Melting probability in small-cell direct coexistence

1. Statement

A periodic cell holds N atoms of one element as a crystal slab and a liquid slab, separated by two planar interfaces. It evolves at fixed temperature T and fixed pressure until it is wholly liquid or wholly solid. Let P_l and P_s be the probabilities of these two outcomes. Write k for Boltzmann's constant, Δμ = μ_l − μ_s for the chemical potential per atom of the liquid minus that of the solid, T_m for the temperature at which Δμ = 0, and Δh = h_l − h_s > 0 for the enthalpy of melting per atom.

Under the premises of Section 2, a cell that starts half melted has

P_l/P_s = exp[−NΔμ/(2kT)],  P_l + P_s = 1.  (1)

If Δh is independent of temperature, this becomes

P_l/P_s = exp[NΔh(T − T_m)/(2kT T_m)] = exp[(T_m/w)(1 − T_m/T)],  (2)

with the temperature scale

w = 2kT_m²/(NΔh).  (3)

The melting probability P_l rises through 1/2 at T_m with slope 1/(4w). The temperatures at which it equals 1/4 and 3/4 are separated by

ΔT = 2w ln 3/(1 − ε²),  ε = (w/T_m) ln 3,  (4)

provided that ε < 1. To leading order in 1/N the transition width is therefore ΔT = (4 ln 3) kT_m²/(NΔh). No kinetic coefficient appears in (1) to (4).

2. Premises and notation

(i) The state of the cell is described by the number n of liquid atoms, or by the liquid fraction x = n/N. This coordinate is a Markov process: its future depends on its present value and not on its history.

(ii) The cross-section of the cell is fixed at the value for which the crystal is under hydrostatic stress at the given temperature and pressure, and the length is free to change under that pressure. The two interfaces keep a constant area A and a constant free energy γ per area, and they do not interact. The Gibbs free energy between the two ends is then linear in n:

G(n) = (N − n)μ_s + nμ_l + 2γA = G₀ + nΔμ.  (5)

(iii) A thermostat keeps the whole cell, interfaces included, at the temperature T. The motion of n obeys detailed balance with respect to the weight exp(−G/kT), with kinetic coefficients that do not depend on n.

(iv) The ends are absorbing. A run stops and counts as solid when it first reaches n = 0, and it stops and counts as liquid when it first reaches n = N.

(v) Each run starts at n = N/2.

(vi) For (2) to (4), Δh is constant over the temperatures considered.

Three abbreviations are used:

b = Δμ/(kT),  a = Nb,  Λ = ln(P_l/P_s).

Positive a means that the solid has the lower free energy, and (1) reads Λ = −a/2.

3. First derivation: the time-integrated diffusion current

Equation of motion. Treat x as continuous, and let ρ(x,t) be the probability density of the runs that have not ended by time t. Probability is conserved inside the interval 0 < x < 1, and its current J is the sum of a drift with velocity v and a diffusion with coefficient D > 0:

∂ρ/∂t = −∂J/∂x,  J = vρ − D ∂ρ/∂x.

By premise (iii) the current vanishes for the equilibrium density, which by (5) is proportional to exp(−ax). This fixes v = −Da, the Einstein relation, and gives

J = −D(∂ρ/∂x + aρ) = −D exp(−ax) ∂[exp(ax)ρ]/∂x.  (6)

The absorbing ends require ρ(0,t) = ρ(1,t) = 0. The starting point x₀ is left general for now, so ρ(x,0) = δ(x − x₀).

Runs end with probability one. The substitution ρ = exp(−ax/2) φ turns the equation of motion into

∂φ/∂t = D ∂²φ/∂x² − (Da²/4)φ,

with φ = 0 at both ends. Expand φ in the functions sin(jπx), j = 1, 2, 3, and so on. The component j decays at the rate D(j²π² + a²/4), which is at least Dπ². The probability that a run is still going thus falls to zero exponentially, and the time integrals

C(x) = ∫₀^∞ ρ(x,t) dt,  I(x) = ∫₀^∞ J(x,t) dt

exist. The function C vanishes at both ends because ρ does.

The integrated current. Integrate the conservation law over all time. Its left side gives the final density minus the initial one, which is −δ(x − x₀), so

dI/dx = δ(x − x₀).

Hence I is constant on each side of x₀. Its value at x = 1 is the total probability that leaves through the liquid end. Its value at x = 0 is minus the total probability that leaves through the solid end, since that flow is directed toward smaller x. Therefore

I = −P_s for x < x₀,  I = P_l for x > x₀.  (7)

The unit jump of I at x₀ gives P_l + P_s = 1.

Matching at the starting point. The time integral of (6) is

d[exp(ax)C]/dx = −I exp(ax)/D.

Integrate this from 0 to x₀ with C(0) = 0, and then from x₀ to 1 with C(1) = 0. Using (7), the two results are

exp(ax₀)C(x₀) = (P_s/D) ∫ from 0 to x₀ of exp(ax) dx,

exp(ax₀)C(x₀) = (P_l/D) ∫ from x₀ to 1 of exp(ax) dx.

C is continuous at x₀ because I is bounded. The right sides are therefore equal, and

P_l/P_s = [∫ from 0 to x₀ of exp(ax) dx] / [∫ from x₀ to 1 of exp(ax) dx].  (8)

Together with P_l + P_s = 1 this gives

P_l = [exp(ax₀) − 1]/[exp(a) − 1],  (9)

with the limit P_l = x₀ at a = 0. Now set x₀ = 1/2. The shift x → x + 1/2 carries the range of the numerator of (8) into that of the denominator and multiplies the integrand by exp(a/2). The ratio is thus exp(−a/2), which is (1).

Temperature dependence. At fixed pressure the Gibbs–Helmholtz relation reads d(Δμ/T)/dT = −Δh/T². Integrate it from T_m, where Δμ = 0, with Δh constant:

Δμ/T = Δh(1/T − 1/T_m) = −Δh(T − T_m)/(T T_m).  (10)

Inserting (10) into (1) gives (2).

Duration of a run. The mean duration τ is the time integral of the probability that the run is still going, so τ = ∫₀¹ C dx. Integrate I = −D(dC/dx + aC) over the whole interval. By (7) the left side gives P_l(1 − x₀) − P_s x₀ = P_l − x₀, and the right side gives −Daτ. For x₀ = 1/2, equation (1) gives P_l − 1/2 = −(1/2) tanh(a/4), and so

τ = tanh(a/4)/(2Da).

Let D_n = N²D be the diffusion coefficient of the atom count n. The limit a → 0 gives the mean duration at the melting temperature:

τ_m = 1/(8D) = N²/(8D_n).  (11)

4. Second derivation: pairing of mirror-image histories

The jump process. Let N be even, put m = N/2, and keep n an integer. From any state between the ends, one atom melts at the rate r₊ or one atom freezes at the rate r₋, both interfaces counted together. Detailed balance between neighbouring states requires

r₊ exp[−G(n)/kT] = r₋ exp[−G(n + 1)/kT].

The next jump is upward with probability p = r₊/(r₊ + r₋) and downward with probability q = 1 − p. With (5),

p/q = r₊/r₋ = exp(−b).  (12)

Runs end with probability one. Divide the sequence of jumps into blocks of N. A block made up wholly of upward jumps ends the run from any interior state, and it has probability p^N > 0. The probability that a run outlasts j blocks is at most (1 − p^N)^j, which tends to zero as j grows. Hence P_l + P_s = 1, and each of the two probabilities is a sum over histories of finite length.

The weight of a history. A melting history is a sequence of states that starts at m, moves by one unit at each jump, and reaches N at its last jump without having touched either end before. If it contains d downward jumps, it contains d + m upward jumps, because its net displacement is m. By the Markov property its probability is the product

p^(d+m) q^d = p^m (pq)^d.

The mirror map. Replace each state n of this history by N − n. The starting state m is left unchanged, interior states go into interior states, and the final state N goes into 0. The image is therefore a freezing history. Upward and downward jumps are exchanged, so its probability is

q^(d+m) p^d = q^m (pq)^d.

Applying the map twice restores the original history. The map is thus a one-to-one correspondence between the melting histories and the freezing histories.

Summation. Let W_d be the number of melting histories with d downward jumps. By the correspondence, W_d is also the number of freezing histories with d upward jumps. Summing over all histories gives

P_l = p^m Σ W_d (pq)^d,  P_s = q^m Σ W_d (pq)^d,  (13)

where d runs from 0 to infinity. The sum is the same in both expressions. It converges because P_l cannot exceed 1, and it is positive because W₀ = 1. It cancels in the ratio, and (12) gives

P_l/P_s = (p/q)^m = exp(−Nb/2),

which is (1). The numbers W_d were not needed.

For N = 4 the sum can be done directly. A melting history makes d round trips from the centre, each through n = 1 or n = 3, and then two upward jumps. Hence W_d = 2^d and P_l = p²/(1 − 2pq) = p²/(p² + q²), in agreement with the ratio (p/q)².

Temperature dependence. Write Δμ = Δh − TΔs, where Δs is the entropy of melting per atom. At fixed pressure dΔh/dT = T dΔs/dT, so a constant Δh implies a constant Δs. The two rates are equal at T_m, which fixes Δs = Δh/T_m. Each upward jump is then favoured over a downward jump by the factor

p/q = exp[Δs/k − Δh/(kT)] = exp[Δh(T − T_m)/(kT T_m)].

Raising this to the power m = N/2 gives (2).

Runs of limited length. The two series in (13) are proportional term by term, so the ratio (p/q)^m holds separately among the histories with any given number m + 2d of jumps. The waiting time in each interior state is exponentially distributed with the same rate r₊ + r₋. Histories with equal numbers of jumps thus have the same distribution of durations. It follows that (1) also holds among the runs that have ended by any fixed time: discarding the unfinished runs leaves the ratio of outcomes unchanged.

5. The transition width

Both derivations give

P_l = 1/[1 + exp(−Λ)],  Λ = (T_m/w)(1 − T_m/T).

Here dP_l/dΛ = P_l P_s, which is 1/4 at Λ = 0, and dΛ/dT = T_m²/(wT²), which is 1/w at T_m. Their product is the slope 1/(4w) stated in Section 1.

Solving for the temperature gives T = T_m/(1 − Λw/T_m). The probabilities 3/4 and 1/4 correspond to Λ = ln 3 and Λ = −ln 3, and so to the temperatures T_m/(1 − ε) and T_m/(1 + ε). Their difference is 2εT_m/(1 − ε²), which is (4).

If M independent runs are made at T_m, the fraction that melts has the binomial variance 1/(4M). Dividing its standard deviation by the slope 1/(4w) gives the standard error of the melting temperature inferred from (2), to leading order in 1/M:

σ = 2w/√M.  (14)

6. Model fcc slabs of increasing length

Take a model fcc contact metal of the embedded-atom kind, with an assumed melting temperature T_m = 1700 K and an assumed enthalpy of melting Δh = 0.18 eV per atom. The cross-section is 5 × 5 cubic unit cells of four atoms each, and the length is L unit cells. For this cross-section assume D_n = 300 ps⁻¹ at each length. All the results below are those of this model.

The scale kT_m²/Δh is 1384 K. The table lists w from (3), ΔT from (4), P_l from (2) at 2 K above T_m, τ_m from (11), and the number of runs M from (14) for a standard error σ = 0.1 K.

L | N | w (K) | ΔT (K) | P_l | τ_m (ns) | M
10 | 1000 | 2.77 | 6.08 | 0.673 | 0.417 | 3063
20 | 2000 | 1.38 | 3.04 | 0.809 | 1.67 | 766
40 | 4000 | 0.692 | 1.52 | 0.947 | 6.67 | 191
80 | 8000 | 0.346 | 0.760 | 0.997 | 26.7 | 48

Doubling the length halves w and multiplies τ_m by four. By (3), (11) and (14), the total simulated time needed for a given σ is

Mτ_m = 2k²T_m⁴/(Δh² D_n σ²),

which is independent of N and equals 1280 ns for the model. The work, counted as atoms times simulated time, therefore grows in proportion to N at fixed σ.

The plot below shows P_l from (2) against T − T_m for the four slabs of the table, with T_m = 1700 K and Δh = 0.18 eV per atom. All four curves pass through 1/2 at T_m, and they steepen as the slab grows longer. The interval ΔT between the crossings of the levels 1/4 and 3/4 shrinks from 6.08 K at L = 10 to 0.760 K at L = 80.

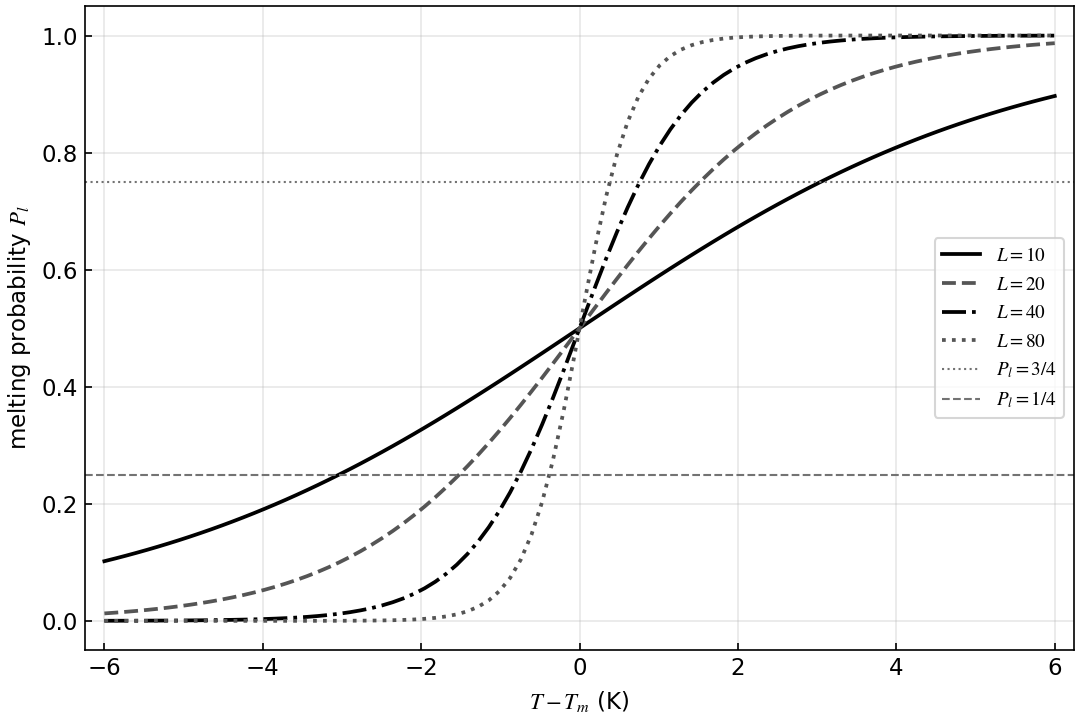

7. What each route assumes

Premises common to both. Both routes take the Markov coordinate, the linear free energy, detailed balance and the absorbing ends as given. In both, N enters as the number of atoms converted between the two ends. If runs are instead stopped at n = n₁ and n = N − n₁, both derivations go through with N replaced by N − 2n₁. The point P_l = 1/2 stays at T_m, and w grows by the factor N/(N − 2n₁).

Premise (vi) enters after (1) has been proved. Suppose instead that the enthalpy of melting is Δh + Δc(T − T_m), with a constant heat-capacity difference Δc per atom. The Gibbs–Helmholtz integral then adds Δc[1 − T_m/T − ln(T/T_m)] to (10). To lowest order this adds NΔc(T − T_m)²/(4kT_m²) to Λ. The addition is quadratic in T − T_m, so it changes neither the value nor the slope of P_l at T_m.

The first route. It assumes that x moves continuously, with a current made of drift and diffusion and with a constant D. It makes no use of a symmetry of the starting point before its last step, so (9) gives the effect of relaxing premise (v). To first order in a, (9) reads

P_l = x₀ − a x₀(1 − x₀)/2.

For x₀ = 1/2 + η, the probability equals 1/2 at a = 8η, to first order in η. Since a = −2(T − T_m)/w to first order in T − T_m, the temperature of equal odds is displaced from T_m by −4ηw. For the shortest model slab and η = 0.05, this estimate is −0.553 K, and solving (9) with (10) numerically gives −0.557 K.

The first route also shows what the linearity of G and the constancy of D contribute. Add a bounded term U(x) to G, let D(x) be a positive function, and suppose that the runs still end with probability one. The current becomes −D exp(−G/kT) ∂[exp(G/kT)ρ]/∂x. The same matching then gives (8) with exp(ax) replaced by g(x) exp(ax), where g = exp(U/kT)/D.

If g(x) = g(1 − x) and x₀ = 1/2, the two integrals are equal at a = 0, so equal odds still occur at T_m. Let ξ be the mean of x over the lower half of the interval with weight g; the mean over the upper half is then 1 − ξ. Differentiating the logarithms of the two integrals gives dΛ/da = −(1 − 2ξ) at a = 0. A constant g has ξ = 1/4 and returns the factor 1/2 in (1). The position of the transition thus follows from the mirror symmetry of g, while the coefficient in (3) uses its constancy.

The second route. It assumes jumps of one size, with probabilities p and q that depend neither on n nor on earlier jumps. It needs the central start, because the mirror map must leave the starting state fixed. It takes no continuum limit and does not require b to be small. Its proof of (1) makes no use of the waiting times, which enter in the statement about runs of limited length. If each jump converts s atoms and N/(2s) is an integer, then p/q = exp(−sb) and the net displacement is N/(2s) jumps, so s cancels and (1) is unchanged.

Why the routes agree. The two processes are different. In the jump process n has drift r₊ − r₋ and diffusion coefficient (r₊ + r₋)/2, whose ratio is −2 tanh(b/2). In the diffusion process this ratio is −b, and the two ratios agree to first order in b but differ at third order.

In both processes, however, detailed balance makes the mean of f = exp(bn) = exp(ax) constant in time. For a jump, (12) gives p exp(b) + q exp(−b) = q + p = 1. For the diffusion, the mean rate of change of f is D(d²f/dx² − a df/dx) = 0. Since f is bounded and the runs end with probability one, the optional stopping theorem equates its final mean to its initial value:

P_s + P_l exp(a) = exp(a/2).

With P_l + P_s = 1 this gives P_l = 1/[1 + exp(a/2)], and hence (1), for either process at any value of b.